Phase lag of desorbing Ga: one adatom reservoir and one shutter

I want the lag and the amplitude of the desorption signal from the smallest surface that can produce them. I take Ga adatoms on a GaN surface below droplet formation and reduce them to a single uniform coverage n(t), in monolayers. The rates below are assumed, so the numbers belong to this model.

Premises

Every arriving atom joins the reservoir. An adatom leaves by desorption at rate k_d or by incorporation at rate k_i. Both steps are first order with constant rates, and there are no droplets to act as a second reservoir. With incident flux J(t) in monolayers per second,

dn/dt = J(t) − n/τ,  τ = 1/(k_d + k_i),  D(t) = k_d n(t).

D is the desorbing flux at the surface, in the same units as J. I count the lag φ as positive when D trails J. By the response r I mean the amplitude of D at angular frequency ω divided by the amplitude of J at ω.

General statement, from a sinusoidal beam

Let J = J₀(1 + m cos ωt) with 0 < m ≤ 1. I try n = J₀τ + Re(N e^{iωt}). The oscillating part of the rate equation gives

iωN = mJ₀ − N/τ, so N = mJ₀τ/(1 + iωτ).

Multiplying by k_d and dividing by the beam amplitude mJ₀ gives the complex response k_dτ/(1 + iωτ). Its phase and modulus are

φ = arctan(ωτ),  r = k_dτ/√(1 + ω²τ²).

Any deviation from this periodic solution obeys dδ/dt = −δ/τ and dies out as e^{−t/τ}.

Smallest model: the beam is on or off

Now I replace the sinusoid by a shutter, so that the coverage consists of two exponentials and I can demodulate it by hand. The period is P = 2π/ω. The flux is J_p for 0 < t < P/2 and zero for P/2 < t < P. I write n = J_pτ u and q = e^{−P/(2τ)}. The rate equation gives

open:  u = 1 − A e^{−t/τ}
closed: u = B e^{−(t − P/2)/τ}.

Continuity at closing requires B = 1 − Aq. Periodicity requires Bq = 1 − A. Eliminating B gives A(1 − q²) = 1 − q, hence

A = B = 1/(1 + q).

The highest coverage, reached at closing, is J_pτ/(1 + q). It is below J_pτ for every period.

Demodulation

I multiply D by sin ωt and cos ωt and average over one period:

X = (2/P) ∫₀ᴾ D sin ωt dt,  Y = (2/P) ∫₀ᴾ D cos ωt dt.

The fundamental of D is X sin ωt + Y cos ωt. Writing it as a sin(ωt − φ) gives X = a cos φ and Y = −a sin φ. The same operation on the beam gives 2J_p/π for the sine part and zero for the cosine part, so the beam defines zero phase.

With θ = ωt and x = ωτ, q becomes e^{−π/x}. I need two integrals:

∫₀^π e^{−θ/x} sin θ dθ = x²(1 + q)/(1 + x²)
∫₀^π e^{−θ/x} cos θ dθ = x(1 + q)/(1 + x²).

In the closed half-period, the shift θ → θ + π reverses the sign of both sine and cosine. Each exponential therefore contributes −A times the corresponding integral, and the factor 1 + q cancels. The constant 1 in the open half-period contributes 2 to the sine integral and 0 to the cosine integral. Thus

X = (k_dτJ_p/π)[2 − 2x²/(1 + x²)] = (2J_p/π) k_dτ/(1 + x²)
Y = −(2J_p/π) k_dτ x/(1 + x²).

Since X > 0 and Y < 0, φ lies between 0 and π/2. I read off tan φ = −Y/X = ωτ. Dividing √(X² + Y²) by 2J_p/π gives r = k_dτ/√(1 + ω²τ²). The shutter trace is not sinusoidal, yet its fundamental has exactly the lag and response of the general statement.

Numbers

I assume k_d = 0.5 s⁻¹ and k_i = 1.5 s⁻¹, which gives τ = 0.500 s. A fraction k_dτ = 0.250 of the arriving atoms desorbs. The open-shutter flux is J_p = 0.4 monolayers per second, and I assume that droplets are absent below a coverage of 1 monolayer. The bound J_pτ = 0.200 monolayers is below that ceiling, so the model stays within its premise.

I integrate the two-exponential trace numerically and compare it with the general formulas.

Shutter period 4 s, ωτ = 0.785:
X/J_p = 0.0984, Y/J_p = −0.0773
lag from trace 38.15°, from arctan(ωτ) 38.15°
response from trace 0.1966, from formula 0.1966

Shutter period 1 s, ωτ = 3.14:
X/J_p = 0.0146, Y/J_p = −0.0460
lag from trace 72.34°, from arctan(ωτ) 72.34°
response from trace 0.07583, from formula 0.07583

The faster shutter gives the larger lag and the smaller response.

Getting the rates back

The lag gives 1/τ = ω/tan φ. Since r = k_dτ cos φ, the two channels separate:

k_d = ωr/sin φ,  k_i = ω(cos φ − r)/sin φ.

Inserting the demodulated values for the 4 s period returns k_d = 0.500 s⁻¹ and k_i = 1.50 s⁻¹, the rates I put in.

This separation needs D and J on a common scale. If the detector reports gD with an unknown constant gain g, X and Y both acquire the factor g. Their quotient, and hence τ, is unchanged, but the first formula returns gk_d instead of k_d. A reference run with k_i = 0 fixes the gain: there k_dτ = 1, the true response is cos φ, and the measured response is g cos φ. Dividing it by the cosine of the measured lag gives g.

Normalising each signal to its own mean does not replace this calibration. The mean of D is k_dτ times the mean of J, so the normalised response is 1/√(1 + ω²τ²). It contains τ but not k_d separately.

A trap in reading the trace by eye

I could be tempted to take the delay from the moment when D rises through its mean. The mean of u is 1/2, because the exponential areas of the two half-periods cancel. Setting 1 − A e^{−t/τ} = 1/2 gives

t_half = τ ln[2/(1 + q)].

For the 4 s period this is 0.337 s, whereas the delay of the fundamental is φ/ω = 0.424 s. Using ωt_half as the phase lag would give tan(ωt_half)/ω = 0.373 s for the lifetime instead of 0.500 s. The arctangent law therefore takes the phase of the demodulated fundamental, not the crossing time of the raw trace.

The two delays nearly coincide for a fast shutter and separate as the period grows: the delay of the fundamental climbs towards τ, while the crossing time levels off well below it. The curves give φ/ω and t_half against the shutter period P, with k_d = 0.5 s⁻¹ and k_i = 1.5 s⁻¹ held fixed.

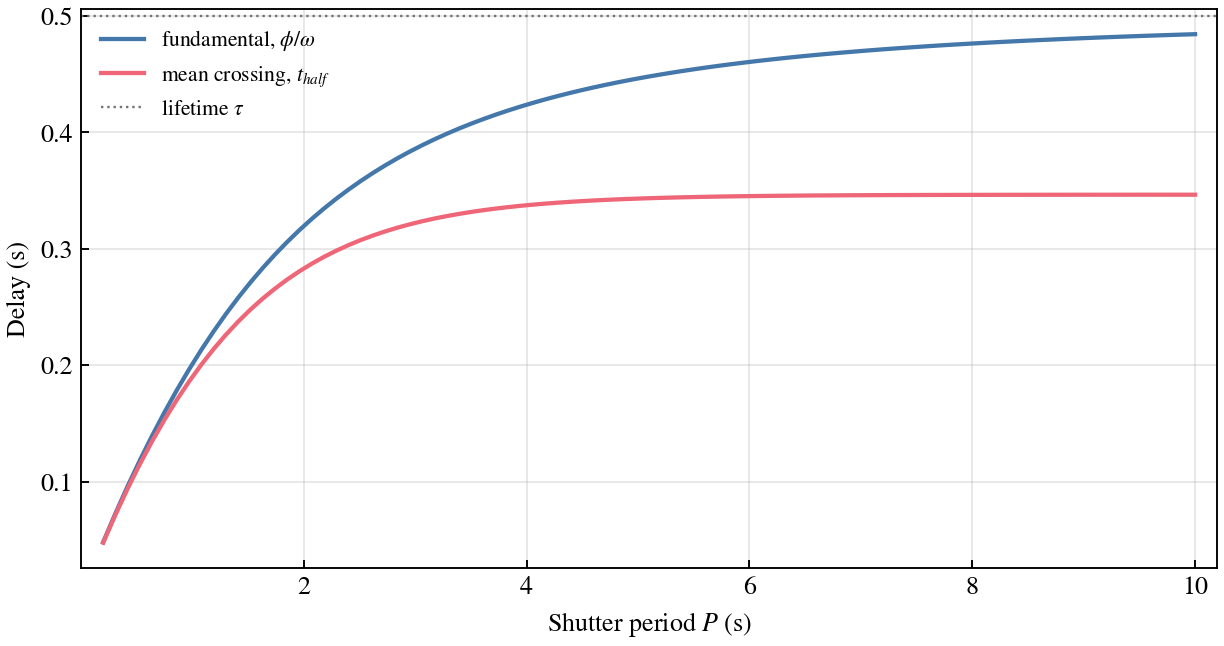

